**Lecturer:** One electron in a model silicon double dot has the Hamiltonian

$$H=\tfrac{\varepsilon}{2}\sigma_z+t\sigma_x,\qquad E(\varepsilon)=\sqrt{\varepsilon^2+4t^2},\qquad t>0,$$

where $E$ is its level splitting. The detuning is set to zero, but noise gives it a value $\varepsilon$ that stays fixed within a run. Over many runs $\varepsilon$ is Gaussian with mean zero and standard deviation $s\ll 2t$.

Each run prepares an equal superposition of the two eigenstates and lets it evolve for a time $T$, with no relaxation and with the coupling to the microwave resonator off. The resonator then reads out the qubit. The contrast $C(T)$ is a constant $A$ times the magnitude of the averaged phase factor. These readings are made for the exercise and rounded as data are:

| Time (ns) | Contrast |
|---|---|
| $T_1=$ 20 | $C_1=$ 0.823 |
| $T_3=$ 60 | $C_3=$ 0.603 |
| $T_2=$ 120 | $C_2=$ 0.441 |

Each contrast has standard error $\sigma=$ 0.004. Spectroscopy through the resonator, with the same noise and with the resonator's own shift removed, gives a mean transition frequency $\bar f=$ 8.283 GHz with standard error $\sigma_f=$ 0.002 GHz. All errors are independent, and the times are exact. Find $t$, $s$ and $A$.

**Student:** Contrast decays, so I'd fit an exponential and call its time constant the answer.

**Lecturer:** Derive the shape first. To second order in $\varepsilon$, $E=2t+\varepsilon^2/(4t)$. The first term gives a common phase, which drops out of the magnitude. The second must be averaged:

$$\int_{-\infty}^{\infty}\frac{d\varepsilon}{\sqrt{2\pi}\,s}\,e^{-\varepsilon^2/(2s^2)-i\varepsilon^2T/(4\hbar t)}=\left(1+\frac{iT}{\tau}\right)^{-1/2},\qquad \tau=\frac{2\hbar t}{s^2}.$$

Taking the magnitude gives

$$C(T)=A\left[1+\left(\frac{T}{\tau}\right)^2\right]^{-1/4}.$$

For $T\gg\tau$ this tends to $A\sqrt{\tau/T}$, a power law.

**Student:** You have an unknown $A$ as well. How can two contrasts fix $\tau$?

**Lecturer:** Their ratio removes $A$. With $r=(C_2/C_1)^4$,

$$r=\frac{1+T_1^2/\tau^2}{1+T_2^2/\tau^2}\quad\Rightarrow\quad \tau^2=\frac{rT_2^2-T_1^2}{1-r}.$$

The data give $\tau=$ 29.3 ns. Then $A=C_1(1+T_1^2/\tau^2)^{1/4}=$ 0.906.

**Student:** Two points would fit my exponential too.

**Lecturer:** That's why $C_3$ was held back. Our curve predicts 0.600 at $T_3$, within $\sigma$ of the reading. An exponential through the other two points predicts

$$C_{\rm e}=C_1^{1-w}C_2^{w},\qquad w=\frac{T_3-T_1}{T_2-T_1},$$

which is 0.641. The standard error of $C_{\rm e}-C_3$ is

$$\sigma\sqrt{1+\left[\frac{(1-w)C_{\rm e}}{C_1}\right]^2+\left[\frac{wC_{\rm e}}{C_2}\right]^2},$$

or 0.0050. The exponential misses by more than five times that.

The derived curve, with $\tau=$ 29.3 ns and $A=$ 0.906, is compared here with the exponential through the same two readings, at $T_1$ and $T_2$. Between those times the exponential runs above the derived curve, which passes close to the held-back reading at $T_3$. Beyond $T_2$ the exponential falls below it.

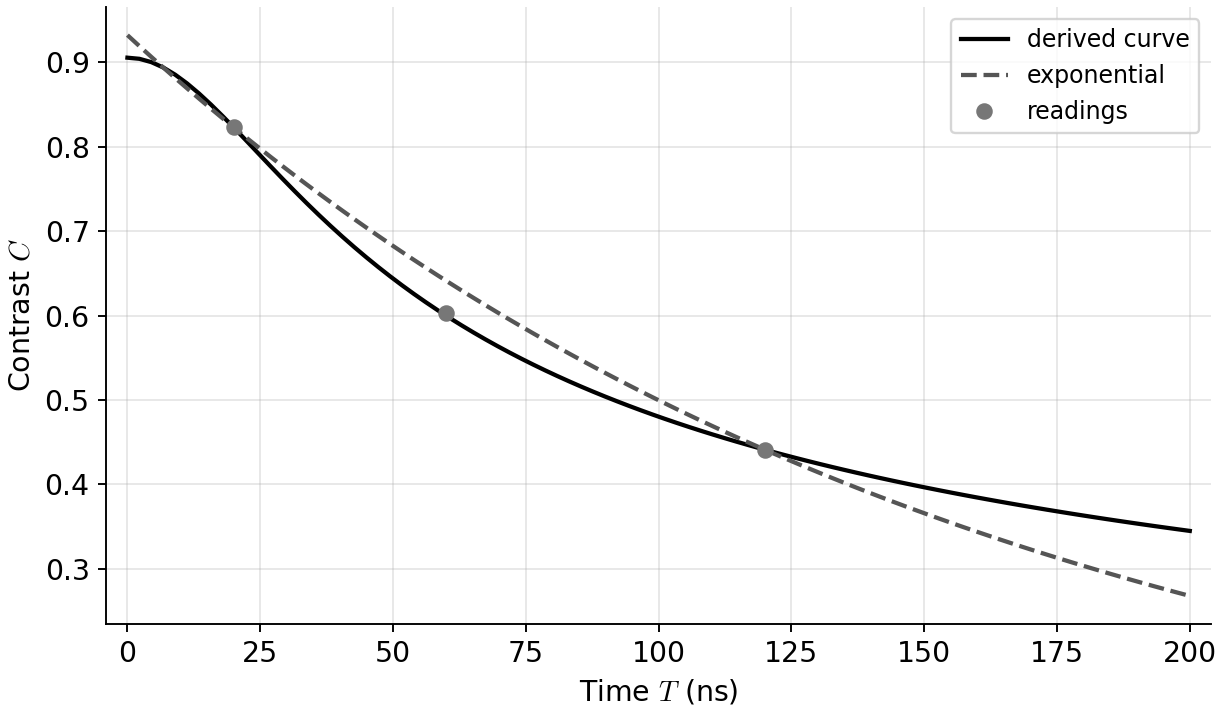

**Student:** Fine. Now $2t=h\bar f$, surely?

**Lecturer:** The noise shifts the mean. Since $\langle\varepsilon^2\rangle=s^2$,

$$h\bar f=2t+\frac{s^2}{4t}=2t+\frac{\hbar}{2\tau}.$$

The shift is 2.7 MHz, larger than $\sigma_f$, so we subtract it:

$$t=\frac12\left(h\bar f-\frac{\hbar}{2\tau}\right),\qquad s=\sqrt{\frac{2\hbar t}{\tau}}.$$

Hence $t=$ 17.122 µeV and $s=$ 0.877 µeV.

**Student:** Those decimals need defending. A fourth power must amplify the errors.

**Lecturer:** Differentiate $\ln\tau$, using $dr/r=4(dC_2/C_2-dC_1/C_1)$:

$$\frac{d\tau}{\tau}=K\left(\frac{dC_2}{C_2}-\frac{dC_1}{C_1}\right),\qquad K=\frac{2r(T_2^2-T_1^2)}{(1-r)(rT_2^2-T_1^2)}.$$

Here $K=$ 3.20. Independent errors add in quadrature, so the relative error of $\tau$ is

$$\delta=K\sigma\sqrt{C_1^{-2}+C_2^{-2}},$$

or 3.3 percent. For the other parameters,

$$dt=\frac12\left(h\,d\bar f+\frac{\hbar}{2\tau}\frac{d\tau}{\tau}\right),\qquad \frac{ds}{s}=\frac12\left[\frac{h\,d\bar f}{2t}-\left(1-\frac{\hbar}{4t\tau}\right)\frac{d\tau}{\tau}\right].$$

For the amplitude, put $m=T_1^2/(T_1^2+\tau^2)$:

$$\frac{dA}{A}=\left(1+\frac{mK}{2}\right)\frac{dC_1}{C_1}-\frac{mK}{2}\frac{dC_2}{C_2}.$$

Adding the independent terms in quadrature gives

- $t=$ 17.122 ± 0.004 µeV
- $s=$ 0.877 ± 0.014 µeV
- $A=$ 0.906 ± 0.008

**Student:** One last objection: you cut off the expansion of $E$. Could that bias the fit?

**Lecturer:** Bound it. For $u\ge0$, $0\le 1+u/2-\sqrt{1+u}\le u^2/8$. Setting $u=\varepsilon^2/(4t^2)$ bounds the phase error by $\varepsilon^4T/(64\hbar t^3)$. Two phase factors differ by no more than their phases do, and $\langle\varepsilon^4\rangle=3s^4$, so the contrast changes by at most

$$\frac{3As^4T}{64\hbar t^3}.$$

With the inferred values this is 9.1 × 10⁻⁴ at $T_2$, the longest time, which is below $\sigma$.